# Finding the weak partner in a magnetic response

An electron gas in a cosine potential, treated in the local spin-density approximation, is placed in a weak uniform magnetic field. Its spin susceptibility is $\chi$, and its density of states at the Fermi level is $N$. Exchange and correlation, with averaged strength $I$, feed the induced moment back into the field. Stoner's estimate is $\chi=N/(1-sIN)$, where $s$ is an artificial dial on the feedback and $s=1$ is the ordinary functional.

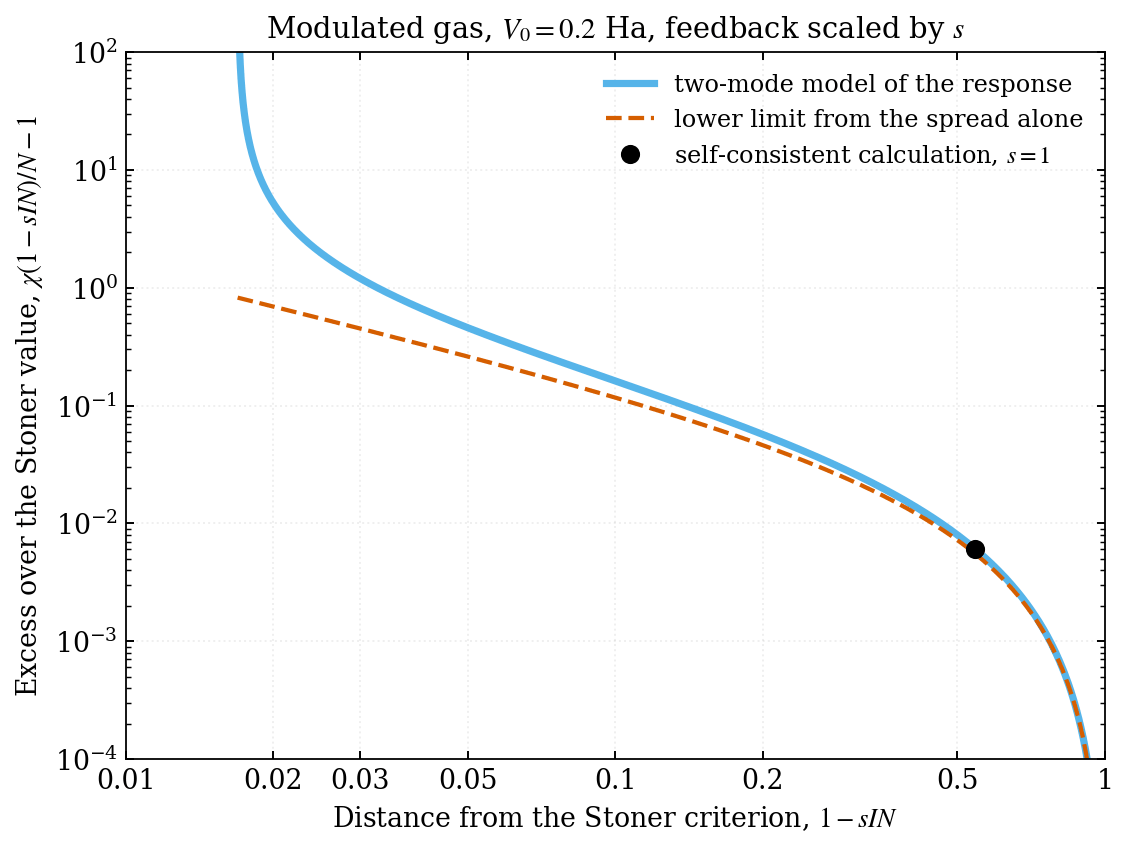

**1. How strong is the feedback when the dial is untouched?**

Drop from the black dot to the horizontal axis and subtract the reading from 1: $IN\approx0.46$. The dot's height shows that Stoner's estimate misses less than one percent of the response here.

**2. Why does the blue curve shoot up before the distance reaches zero?**

The spin density responds in modes, each with its own feedback $s\lambda$ and amplification $1/(1-s\lambda)$. The Stoner product $sIN$ is only their mean, weighted by how well each mode matches a uniform field. The blue wall marks the point where the strongest mode reaches $s\lambda=1$ while the mean is still below 1. If the wall stands at $x_c$, the strongest mode exceeds the mean by the factor $1/(1-x_c)$. Your reading should give an excess of about 1.7%.

**3. How widely do the feedbacks scatter?**

Use the dashed curve. It keeps the scatter but leaves out the extra amplification of each mode, which gives

$$\text{excess}=\frac{r^2(1-x)^2}{x},$$

where $x=1-sIN$ and $r$ is the root-mean-square scatter divided by the mean. Read the dashed height at $x=0.1$, multiply by $0.1/0.81$ and take the square root. The result is $r\approx0.12$, about seven times the strongest mode's lead over the mean.

**4. What must be hiding below the mean?**

No mode lies more than 1.7% above the mean, yet the typical scatter is 12%. Some of the response must therefore sit far below, with little weight.

The blue curve's model lumps everything except the strongest mode into one weak partner. For two values, the distances above and below the mean multiply to the variance, so the partner lies below by

$$\frac{0.12^2}{0.017}\approx0.85$$

of the mean. Its feedback is only about 15% of the average. Balancing the two about their mean gives its weight:

$$\frac{0.017}{0.017+0.85}\approx0.02.$$

So about 2% of the weight produces nearly all the scatter. That is why blue and dashed run together on the right: the weak partner sets the excess there, and it is hardly amplified. Towards the left the strong mode's tiny share of the scatter is amplified without limit, and the curves part.

The full gas has many modes, so the 2% describes the lumped partner, not one particular spin pattern. The long tail towards weak feedback follows without that simplification.